# Ion-energy selectivity from two removal thresholds

## Premises and conventions

Two films lie side by side under a beam of Ar⁺ ions. In the model treated here, film 1 stands for chlorinated Si, the film to be removed, and film 2 for SiO₂, the film to be kept. The **yield** $Y_i$ is the mean number of Si atoms removed from film $i$ per incident ion. For the oxide this equals the number of formula units removed.

The model has four premises.

1. Both films receive the same flux of ions, with a single kinetic energy $E$ and a fixed angle of incidence.
2. Each surface is held in a fixed state, including the chlorine coverage of film 1. Nothing is deposited, and nothing is removed without ions.
3. Each film has a constant threshold $E_i>0$ and a constant slope $A_i>0$, and at every energy its yield is

$$
Y_i(E)=\begin{cases}0, & E\le E_i,\\ A_i\left(\sqrt{E}-\sqrt{E_i}\right), & E>E_i.\end{cases}\tag{1}
$$

4. The thresholds are ordered: $E_1<E_2$.

Wherever $Y_2>0$, the **selectivity** is the yield ratio $S=Y_1/Y_2$. We abbreviate

$$
u=\sqrt{E},\qquad u_i=\sqrt{E_i},\qquad \Delta=u_2-u_1>0,\qquad r=\frac{A_1}{A_2}.
$$

Yields are pure numbers, so $A_i$ has the unit eV$^{-1/2}$, while $r$ and $S$ have none.

> **Predict.** Start at zero ion energy and raise it steadily. In which range is one film removed while the other is untouched? Once both are removed, does more energy improve the selectivity or spoil it? Write down your answers and test them against the two derivations.

## Route A: differentiate the ratio

This route fixes the energy and asks what selectivity results.

### Step A1. Sort the energies

The two thresholds cut the energy axis into three ranges. Equation (1) fixes the sign of each yield in each range.

| Energy range | $Y_1$ | $Y_2$ | Outcome |
|---|---|---|---|
| $E\le E_1$ | zero | zero | neither film is removed |
| $E_1<E\le E_2$ | positive | zero | film 1 alone is removed |
| $E>E_2$ | positive | positive | both films are removed |

The middle range is the **selective window**.

> **Predict.** Why does the window contain its upper end but not its lower end?

A yield vanishes at its own threshold. At $E=E_1$ film 1 is therefore not yet removed. At $E=E_2$ film 2 is still intact, while film 1 has the yield $Y_1(E_2)=A_1\Delta$. Because $Y_1$ rises with energy, this is the largest yield available inside the window.

### Step A2. Form the ratio

Above $E_2$ both yields follow the second line of (1), so

$$
S=r\,\frac{u-u_1}{u-u_2}.\tag{2}
$$

> **Predict.** Numerator and denominator both grow with $u$. Which grows by the larger fraction of itself, and what sign does that give to $dS/dE$?

### Step A3. Find the slope

An increase of $u$ adds the same amount to both. The denominator is the smaller of the two, so it grows by the larger fraction, and the ratio must fall. The quotient rule gives the rate:

$$
\frac{dS}{du}=r\,\frac{(u-u_2)-(u-u_1)}{(u-u_2)^2}=-\frac{r\Delta}{(u-u_2)^2}.
$$

With $du/dE=1/(2\sqrt{E})$, the chain rule gives

$$
\frac{dS}{dE}=-\frac{r\Delta}{2\sqrt{E}\left(\sqrt{E}-\sqrt{E_2}\right)^2}.\tag{3}
$$

Since $r$ and $\Delta$ are positive, this derivative is negative at every $E>E_2$. By the mean value theorem, $S$ decreases strictly on that whole interval.

> **Predict.** A falling positive function may tend to zero or level off above it. Which happens here, and do the thresholds enter the limit?

### Step A4. Take the two limits

Writing $u-u_1=(u-u_2)+\Delta$ in (2) separates a constant from a decaying term:

$$
S=r\left(1+\frac{\Delta}{\sqrt{E}-\sqrt{E_2}}\right).\tag{4}
$$

As $E$ approaches $E_2$ from above, the denominator tends to zero through positive values, so $S\to+\infty$. The identity $u-u_2=(E-E_2)/(u+u_2)$ gives the strength of this divergence:

$$
\lim_{E\to E_2^+}(E-E_2)\,S=2r\Delta\sqrt{E_2}.
$$

As $E\to\infty$, the second term in (4) vanishes and $S\to r$ from above. The excess over $r$ decays as $E^{-1/2}$:

$$
\lim_{E\to\infty}\sqrt{E}\,(S-r)=r\Delta.
$$

The thresholds thus set the size of the excess but drop out of the limit itself. Route A has established the window and a strict decrease from infinity to $A_1/A_2$ above it.

## Route B: solve an inequality

This route starts again from (1), fixes the selectivity and asks which energies deliver it. It uses no derivative and no result of Route A.

Choose a number $s>0$, called the **demand**. An energy *meets the demand* if

$$
Y_1>0\qquad\text{and}\qquad D_s\equiv Y_1-sY_2\ge0.
$$

Let $W_s$ be the set of all such energies.

> **Predict.** Which energies fail even the mildest demand, and which meet every demand, however large?

### Step B1. Energies up to the second threshold

For $E\le E_1$ the condition $Y_1>0$ fails, whatever the demand. For $E_1<E\le E_2$ we have $Y_1>0$ and $Y_2=0$, so $D_s=Y_1>0$ for every $s$. Each set $W_s$ therefore contains the interval $(E_1,E_2]$, in which film 1 alone is removed.

### Step B2. Energies above the second threshold

For $E>E_2$, equation (1) gives $Y_2=A_2(u-u_2)$ and $Y_1=A_1\Delta+A_1(u-u_2)$. Hence

$$
D_s=A_1\Delta-A_2\,(s-r)(u-u_2).\tag{5}
$$

As a function of $u$, this is a straight line that starts from the positive value $A_1\Delta$ at $u=u_2$.

> **Predict.** For which demands does this line reach zero, and how many times can it do so?

If $s\le r$, the line is level or rising, so it stays positive and $W_s=(E_1,\infty)$.

If $s>r$, the line falls and crosses zero once, at

$$
u_s=u_2+\frac{r\Delta}{s-r}=\frac{s\,u_2-r\,u_1}{s-r}.\tag{6}
$$

This root lies above $u_2$. Squaring preserves the order of positive numbers, so the corresponding energy lies above $E_2$:

$$
E_s=\left(\frac{s\sqrt{E_2}-r\sqrt{E_1}}{s-r}\right)^2.\tag{7}
$$

The difference $D_s$ is positive between $E_2$ and $E_s$, zero at $E_s$, and negative beyond it. For $s>r$ the demand is therefore met on $W_s=(E_1,E_s]$.

> **Predict.** Above $E_2$ we have $D_s=(S-s)Y_2$ with $Y_2>0$, so the sign of $D_s$ tells whether $S$ lies above or below $s$. Which choice of $s$ gives a lower bound on $S$? Which choice compares $S$ at two different energies?

### Step B3. Obtain the bound and the order

First choose $s=r$. Equation (5) becomes $D_r=A_1\Delta>0$, so $S>r$ at every energy above $E_2$.

Next take two energies with $E_2<E'<E''$, and choose $s=S(E')$. This demand exceeds $r$ by the bound just proved, so $D_s$ has a single zero, $E_s$. By the choice of $s$, the difference $D_s$ vanishes at $E'$, which means that $E'=E_s$. The energy $E''$ lies beyond this zero, where $D_s<0$. Therefore

$$
S(E'')<s=S(E'),
$$

and $S$ decreases strictly.

> **Predict.** How can a very large demand, and a demand just above $r$, give the behaviour at the two ends?

### Step B4. Obtain the two ends

Take any $s>r$, however large. Throughout the interval $E_2<E<E_s$ we have $D_s>0$ and hence $S>s$. The selectivity thus exceeds any chosen bound close enough to $E_2$, which is the definition of $S\to+\infty$ as $E\to E_2^+$.

Now take $s=r+\varepsilon$, with $\varepsilon>0$ as small as you like. For all $E>E_s$ we have $D_s<0$, and with the lower bound this gives $r<S<r+\varepsilon$. That is the definition of $S\to r$ as $E\to\infty$.

## The common result

Under premises 1 to 4, **film 1 alone is removed for $E_1<E\le E_2$. Above $E_2$ the yield ratio decreases strictly from infinity towards $A_1/A_2$, and it stays above that value at every finite energy.**

The formulas of the two routes are inverses of each other. Putting $u_s-u_2=r\Delta/(s-r)$ from (6) into (4) returns $S=r+(s-r)=s$.

## A worked model

Take the assumed thresholds $E_1$ = 20 eV and $E_2$ = 50 eV, and the assumed slopes $A_1$ = 0.06 eV$^{-1/2}$ and $A_2$ = 0.02 eV$^{-1/2}$. All numbers below belong to this model and are not measured properties of Si or SiO₂. The window is 30 eV wide, and $r$ = 3.0. Equation (1) gives the following values.

| $E$ (eV) | $Y_1$ | $Y_2$ | $S$ |
|---|---|---|---|
| 30 | 0.0603 | 0 | not defined (window) |
| 50 | 0.156 | 0 | not defined (window edge) |
| 55 | 0.177 | 0.00690 | 25.6 |
| 70 | 0.234 | 0.0259 | 9.02 |
| 150 | 0.467 | 0.104 | 4.51 |
| 500 | 1.07 | 0.306 | 3.51 |

> **Predict.** A process needs a selectivity of at least 10. Between which two rows does the highest allowed energy lie? How much faster is film 1 removed there than at the window edge?

Equation (7) gives $E_s$ = 67.0 eV, between the rows at 55 eV and 70 eV. For the gain in yield, (6) gives $u_s-u_1=s\Delta/(s-r)$, so

$$
\frac{Y_1(E_s)}{Y_1(E_2)}=\frac{s}{s-r}.\tag{8}
$$

The thresholds cancel from this gain. In the model, accepting the finite selectivity raises the removal rate of film 1 at fixed flux by a factor of 1.43.

> **Predict.** Exchange the two slopes and keep the thresholds. Does the window survive? Does film 1 keep the larger yield at all energies above it?

The window survives, because its ends are the thresholds. The ratio of slopes is now $r$ = 0.333, which is below 1, so the falling selectivity passes through 1. Equation (7) with $s=1$ places this crossing at 70.1 eV. Above that energy film 2 has the larger yield.

The figure compares the selectivity (2) for the original slopes, $r$ = 3.0, with that for the exchanged slopes, $r$ = 0.333, at the same thresholds $E_1$ = 20 eV and $E_2$ = 50 eV. On the logarithmic axes the two curves have the same shape, because $r$ only multiplies $S$: each falls steeply just above $E_2$ and then levels off towards its own limit $r$. Only the curve for the exchanged slopes crosses the line of equal yields, $S=1$.

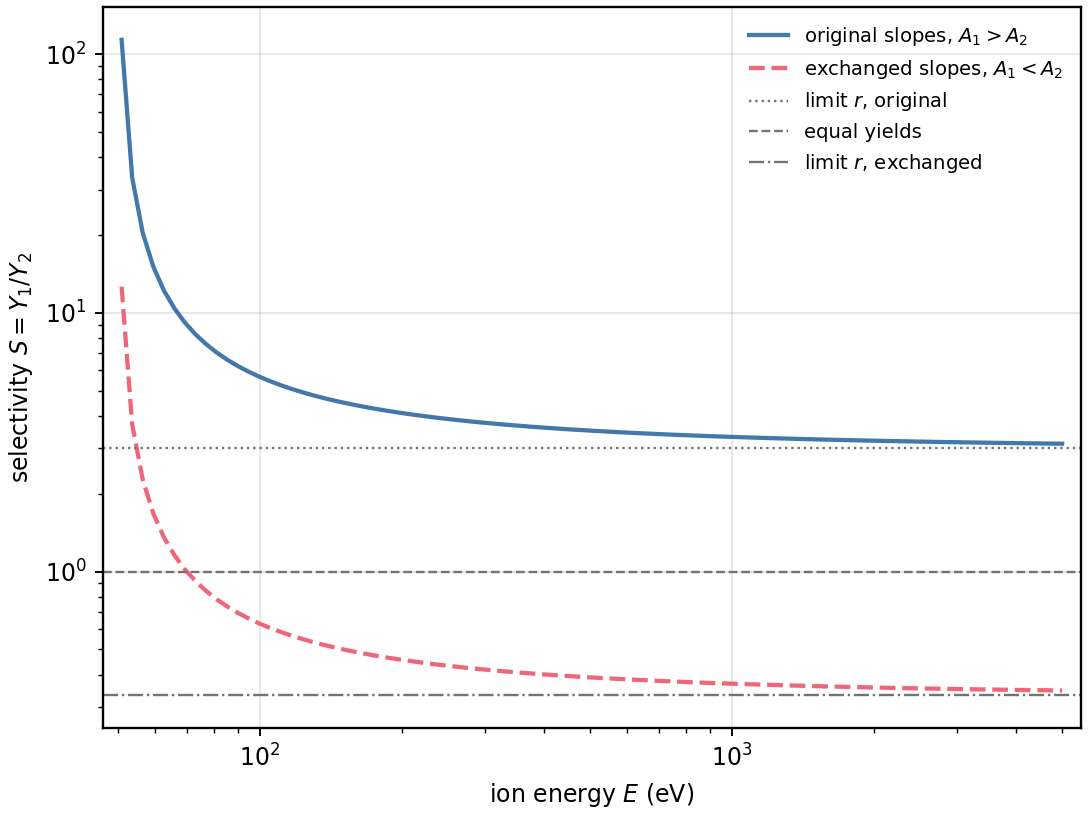

> **Predict.** Is the ratio of the depths etched in equal times also $S$?

Let $\Gamma$ be the ion flux and $n_i$ the constant number of Si atoms per unit volume of film $i$. Each surface recedes at the speed $v_i=\Gamma Y_i/n_i$, so above $E_2$

$$
\frac{v_1}{v_2}=\frac{n_2}{n_1}\,S.
$$

The window and the strict decrease carry over to depths, and the limit becomes $n_2A_1/(n_1A_2)$.

## What each route assumes

Both routes use premises 1 to 4. Premises 1 and 2 make each yield a function of one shared energy, and premise 4 supplies the sign of $\Delta$. The high-energy limit is a property of law (1), which premise 3 imposes at every energy.

To separate the further needs of the routes, replace $\sqrt{E}$ by a function $g(E)$ common to both films. Above threshold the yields are then $Y_i=A_i[g(E)-g_i]$, with $g_i=g(E_i)$.

**Route A assumes a differentiable energy dependence.** Equation (3) becomes

$$
\frac{dS}{dE}=-\frac{r\,(g_2-g_1)\,g'(E)}{[g(E)-g_2]^2}.
$$

The argument goes through if $g'>0$ and $g$ grows without bound. The second condition fixes the limit: if $g$ levels off at $g_\infty$, then $S$ tends to $r(g_\infty-g_1)/(g_\infty-g_2)$, which exceeds $r$.

**Route B assumes an invertible energy dependence.** The difference $D_s$ is a straight line in $g$, and for $s>r$ its zero lies at $g=(s\,g_2-r\,g_1)/(s-r)$. If $g$ is continuous, strictly increasing and unbounded, the intermediate value theorem and the strict increase assign one energy to this zero. No derivative is required, so Route B also covers yield curves with kinks above $E_2$.

> **Predict.** Both routes give the two films the same function $g$. Is the ordering of the thresholds enough to make $S$ decrease without that premise?

It is not. Keep $Y_2$ as in (1), but let $Y_1=B(E-E_1)$ above $E_1$, with a constant $B>0$. Then, above $E_2$,

$$
S=\frac{B}{A_2}\,\frac{u^2-u_1^2}{u-u_2},\qquad
\frac{dS}{du}=\frac{B}{A_2}\,\frac{(u-u_2)^2-(E_2-E_1)}{(u-u_2)^2}.
$$

This ratio falls to a minimum at $\sqrt{E}=\sqrt{E_2}+\sqrt{E_2-E_1}$ and then rises. With the model's thresholds the minimum lies at 157 eV, while the window is unchanged. The window thus follows from the order of the thresholds, whereas the steady fall to $A_1/A_2$ also rests on the shared, unbounded energy dependence of the two yields.